## Appendix: The perfect-sink assumption in the self-consistent sink strength of nanocavities

For perfect spherical sinks of radius $R$ and number density $N$, the self-consistent sink strength $k_0^2$ obeys

$$k_0^2=4\pi RN\,(1+k_0R),\qquad k_0=2\pi R^2N+\sqrt{(2\pi R^2N)^2+4\pi RN}. \tag{1}$$

The assumption examined here is that a cavity captures every point defect that reaches its surface. The setting is a model of silicon containing nanocavities formed by helium implantation, with self-interstitials as the mobile defects.

### Where the assumption enters

Let $c$ be the interstitial concentration in excess of its equilibrium value at a cavity surface, a value taken to be the same for all cavities. The diffusivity $D$ and the generation rate $G$ per volume are uniform, the state is steady, and the cavities are immobile, of one radius, and the sole sinks. Around one cavity, all the others are replaced by a lossy medium that extends down to $r=R$:

$$\frac{D}{r^2}\frac{d}{dr}\!\left(r^2\frac{dc}{dr}\right)-Dk^2c+G=0 .$$

The solution that stays bounded far from the cavity is

$$c(r)=c_\infty\left[1-A\,\frac{R}{r}\,e^{-k(r-R)}\right],\qquad c_\infty=\frac{G}{Dk^2}. \tag{2}$$

The amplitude $A$ is fixed at the surface. A perfect sink imposes $c(R)=0$, hence $A=1$, and this is where the assumption enters.

### Dropping it

Let the surface instead capture defects at a finite rate, with net inward flux $w\,c(R)$ per area, where $w$ is a surface reaction velocity. Continuity of flux gives

$$\ell\left.\frac{dc}{dr}\right|_{R}=c(R),\qquad \ell=\frac{D}{w}.$$

The perfect sink is the limit $\ell\to0$. From (2), $c'(R)=c_\infty A(1+kR)/R$ and $c(R)=c_\infty(1-A)$, so that

$$A=\frac{1}{1+(\ell/R)(1+kR)} .$$

The capture rate of one cavity is $J=4\pi R^2D\,c'(R)=4\pi RDc_\infty(1+kR)A$. Self-consistency requires $NJ=Dk^2c_\infty$, where the volume occupied by the cavities is left out of the balance. Therefore

$$k^2\left[\frac{1}{1+kR}+\frac{\ell}{R}\right]=4\pi RN. \tag{3}$$

For $\ell=0$ this is (1). With $x=kR$, $\lambda=\ell/R$ and $s=4\pi R^3N$, it reads

$$\frac{x^2}{1+x}+\lambda x^2=s. \tag{4}$$

The left side rises from zero without bound as $x$ grows, so there is one positive root. The left side also rises with $\lambda$, so at fixed $s$ the root falls as $\ell$ increases.

### The first correction

Differentiate (4) with respect to $\lambda$ at fixed $s$ and set $\lambda=0$, where $x=x_0=k_0R$:

$$\frac{x_0(2+x_0)}{(1+x_0)^2}\,\frac{dx}{d\lambda}+x_0^2=0 .$$

Since $k^2\propto x^2$ at fixed $R$, the relative change of the sink strength is $2\,\delta x/x_0$, which gives

$$\boxed{\frac{k^2-k_0^2}{k_0^2}=-\frac{2(1+k_0R)^2}{2+k_0R}\,\frac{\ell}{R}+O\!\left(\frac{\ell^2}{R^2}\right)} \tag{5}$$

In the dilute limit $k_0R\to0$ the coefficient of $\ell/R$ is $-1$. At finite density its magnitude exceeds 1 by $x_0(3+2x_0)/(2+x_0)$, so crowding makes the sink strength more sensitive to surface kinetics.

### Size in the nanocavity layer

Take an assumed radius $R=$ 5 nm and an assumed density $N=$ 2 × 10¹⁶ cm$^{-3}$. The cavities then fill 1.0 % of the volume. Equation (1) gives $k_0R=$ 0.194 and $k_0^2=$ 1.50 × 10¹¹ cm$^{-2}$, which is 19.4 % above the dilute value $4\pi RN$.

The table lists the reduction of $k^2$ below $k_0^2$ for three assumed values of $\ell$.

| $\ell$ (nm) | First order, (5) (%) | Full root of (4) (%) |
|---|---|---|
| 0.1 | 2.60 | 2.53 |
| 0.3 | 7.79 | 7.20 |
| 1.0 | 26.0 | 20.4 |

In each row the first-order term overstates the reduction. Because $c_\infty=G/(Dk^2)$, the middle row corresponds to an interstitial excess far from a cavity that is 7.76 % higher than for perfect sinks at the same $G/D$.

The correction acts against the finite-density enhancement in (1). The two cancel when $k^2=4\pi RN$, that is, when $x=\sqrt{s}$. Equation (4) then gives

$$\ell_*=\frac{R\sqrt{s}}{1+\sqrt{s}},\qquad s=4\pi R^3N, \tag{6}$$

which is 0.753 nm for this layer. The first two values of $\ell$ in the table lie below $\ell_*$, and the sink strength stays above the dilute perfect-sink value. The third lies above $\ell_*$, and imperfect capture outweighs the whole enhancement.

How large can $\ell$ become before the finite-density enhancement is lost? The plot shows $k^2$ relative to the dilute perfect-sink value $4\pi RN$ as a function of $\ell$, with $R=$ 5 nm and $N=$ 2 × 10¹⁶ cm$^{-3}$ held fixed. The full root starts at 1.19 and falls to 1 at $\ell_*$, whereas the first-order line drops faster and reaches 1 already at $\ell=$ 0.624 nm.

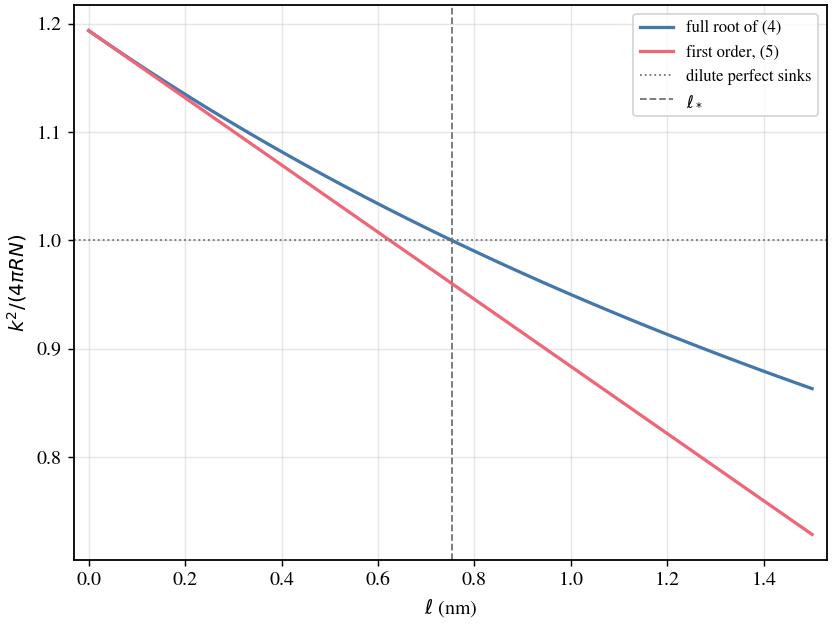

